SOLUTION KEY: Surface strain above a buried CdSe sheet in ZnSe(001)

PROBLEM
A coherent CdSe sheet lies at depth L below a flat, traction-free ZnSe(001) surface. Its thickness is h̄ + h₀(cos kx + cos ky), with h̄ ≥ 2h₀, x ∥ [100], y ∥ [010] and period λ = 2π/k. Its thickest points, the dots, form a square lattice that includes (0, 0).
(a) Find the surface dilatation ε = εxx + εyy.
(b) Recover the strain of a point dot in an isotropic half-space.
(c) Find the lateral period favoured by stacking.
(d) Decide when new dots form above the old ones and when above the gaps.

Premises. Linear elasticity holds, the sheet is thin compared with L, and CdSe is given the elastic constants of ZnSe. The free misfit strain is f in all three directions. Growth rule: new CdSe collects where ε is largest, because for f > 0 a stretched surface reduces the misfit.

DATA
ZnSe: C₁₁ = 85.9, C₁₂ = 50.6, C₄₄ = 40.6 GPa (compiled, Oses 2018); a = 5.6676 Å (compiled, Albrecht 1997).
CdSe, wurtzite: a = 4.2985 Å, c = 7.0152 Å (compiled, PVEducation).
The model assumes cubic CdSe with the wurtzite volume per formula unit. Its lattice constant is then (√3 a²c)^(1/3) = 6.08 Å, and f = 7.24 %.
Assumed geometry: L = 5 nm, h₀ = 0.1 nm.

(a) TWO MODES, SOLVED IN CLOSED FORM
The uniform part h̄ displaces the crystal along the normal only and gives ε = 0. By linearity and fourfold symmetry it is enough to solve for h₀ cos kx.

Step 1, reciprocity. Let z point into the crystal. Apply a test traction T sin kx along x to the surface of a crystal without the sheet, and call the resulting volume dilatation D(z) cos kx. The sheet carries the eigenstress P = (C₁₁ + 2C₁₂)f. Betti's theorem, averaged over a period, gives the surface displacement U sin kx caused by the sheet:
U = P h₀ D(L)/T, and therefore εxx = kU cos kx.

Step 2, test field. Superpose terms
uₓ = A e^(−kqz) sin kx, u_z = B e^(−kqz) cos kx.
With s = C₁₂ + C₄₄, equilibrium requires
(C₄₄q² − C₁₁)A + sqB = 0,
(C₁₁q² − C₄₄)B − sqA = 0.
The determinant vanishes if
q⁴ − mq² + 1 = 0, m = (C₁₁² − C₁₂² − 2C₁₂C₄₄)/(C₁₁C₄₄).
For 2C₄₄ > C₁₁ − C₁₂ in a stable crystal, −2 < m < 2. The two decaying roots are then q₁ = α + iβ and q₂ = α − iβ, with
α = ½√(2 + m) = cos φ, β = ½√(2 − m) = sin φ.
For ZnSe, m = 0.204, α = 0.742, β = 0.670 and φ = 0.734 rad.

Step 3, surface conditions. Zero normal stress fixes, up to a common factor,
A₁ = C₁₁q₁² + C₁₂, A₂ = −(C₁₁q₂² + C₁₂).
The first equilibrium equation gives B₁ and B₂. With q₁q₂ = 1 and q₁² + q₂² = m, the traction and the dilatation become
T = k(C₁₁² − C₁₂²)(q₁ − q₂),
D(z) = k(C₁₁ − C₁₂)[(q₁² − 1)e^(−kq₁z) − (q₂² − 1)e^(−kq₂z)].
Since q₁² − 1 = q₁(q₁ − q₂) and q₂² − 1 = −q₂(q₁ − q₂),
D(z)/T = 2e^(−αkz) cos(βkz − φ)/(C₁₁ + C₁₂).

Result. Adding the mode along y,
ε(x, y) = K f (h₀/L) γ(kL) (cos kx + cos ky),
γ(ξ) = ξ e^(−αξ) cos(βξ − φ),
K = 2(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 2.74.

(b) COMPARISON WITH THE POINT DOT
Keep C₁₁ and C₁₂, and let C₄₄ → (C₁₁ − C₁₂)/2. The crystal becomes isotropic, with α = 1, β = φ = 0, K = 2(1 + ν) and γ = ξe^(−ξ).

A point dot of volume V is the thickness distribution Vδ(x)δ(y), a superposition of modes of every in-plane direction. Summing their strains gives
ε(r) = (K f V/2π) ∫₀^∞ k² e^(−kL) J₀(kr) dk
= [(1 + ν) f V/π] (2L² − r²)/(r² + L²)^(5/2).

Consequences:
• Above the dot, ε(0) = 2(1 + ν)fV/(πL³). This is the maximum for f > 0.
• The sign changes at r = √2 L.
• Setting dε/dr = 0 for r > 0 gives r = 2L, where ε = −ε(0)/5^(5/2), or −1.79 % of ε(0).

For an assumed V = 20 nm³, the isotropic model gives ε(0) = 1.01 %.

(c) PERIOD FAVOURED BY STACKING
Assume that each sheet responds only to the one directly below, with h₀ of the new sheet equal to a positive, k-independent constant times the amplitude of ε. After n steps, a mode is multiplied by a factor proportional to γ(kL)ⁿ. Among the modes present at the start, the one with the largest |γ| therefore gains on all others.

Isotropic crystal: dγ/dξ = (1 − ξ)e^(−ξ) = 0 gives kL = 1 and λ = 2πL.

ZnSe constants, modes along ⟨100⟩: dγ/dξ = 0 gives
cos(βξ − φ) = ξ cos(βξ − 2φ).
The largest |γ| lies at ξ = 1.24, so λ = 5.07 L. Both models select a spacing of a few L, and both selected patterns have γ > 0, with new dots above old ones.

(d) ABOVE THE DOTS OR ABOVE THE GAPS
For γ > 0, ε is largest at (0, 0), directly above a dot. For γ < 0, it is largest at (λ/2, λ/2), above the centre of a square of dots. The isotropic γ = ξe^(−ξ) is positive for every period, so this square pattern is then correlated.

In the anisotropic crystal, the first interval with γ < 0 is
(φ + π/2)/β < kL < (φ + 3π/2)/β.
For ZnSe this means
0.773 L < λ < 1.83 L,
or, at the assumed depth, from 3.87 to 9.13 nm.

At which kL does the anisotropy move the new dots from above the old ones to above the gaps? The plot shows γ(kL) for the elastic constants of ZnSe, with modes along ⟨100⟩, and for the isotropic crystal. The ZnSe curve has the higher maximum but falls below zero at kL = 3.44, whereas the isotropic curve decays without changing sign.

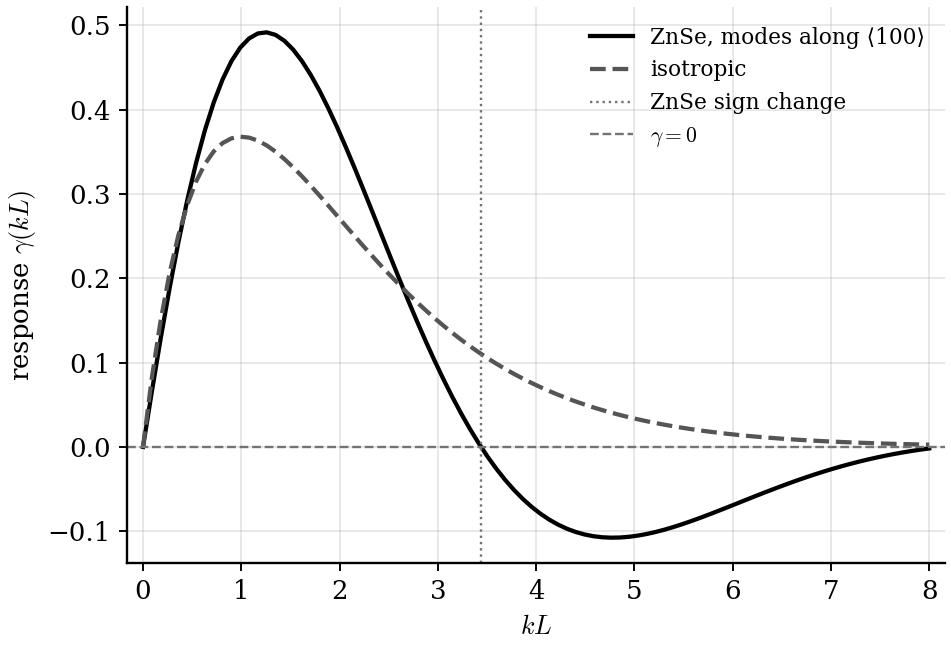

Two assumed periods show both cases:
• λ = 25 nm: γ = 0.492. Above a dot, ε = 0.390 %; the new dots sit above the old ones.
• λ = 7 nm: γ = −0.104. Above a dot, ε = −0.0823 %; above the square centre it has the opposite sign, and the new dots sit there.

ANSWER
An isotropic half-space stretches most directly above a point dot of larger lattice constant, and its response selects λ = 2πL. With 2C₄₄ > C₁₁ − C₁₂, the response of the square pattern oscillates with kL. A sheet whose period lies in the interval of part (d) then places the next dots off axis, above the gaps. For ZnSe and modes along ⟨100⟩, the stacking rule of part (c) favours a period longer than those in this interval, with new dots above old ones.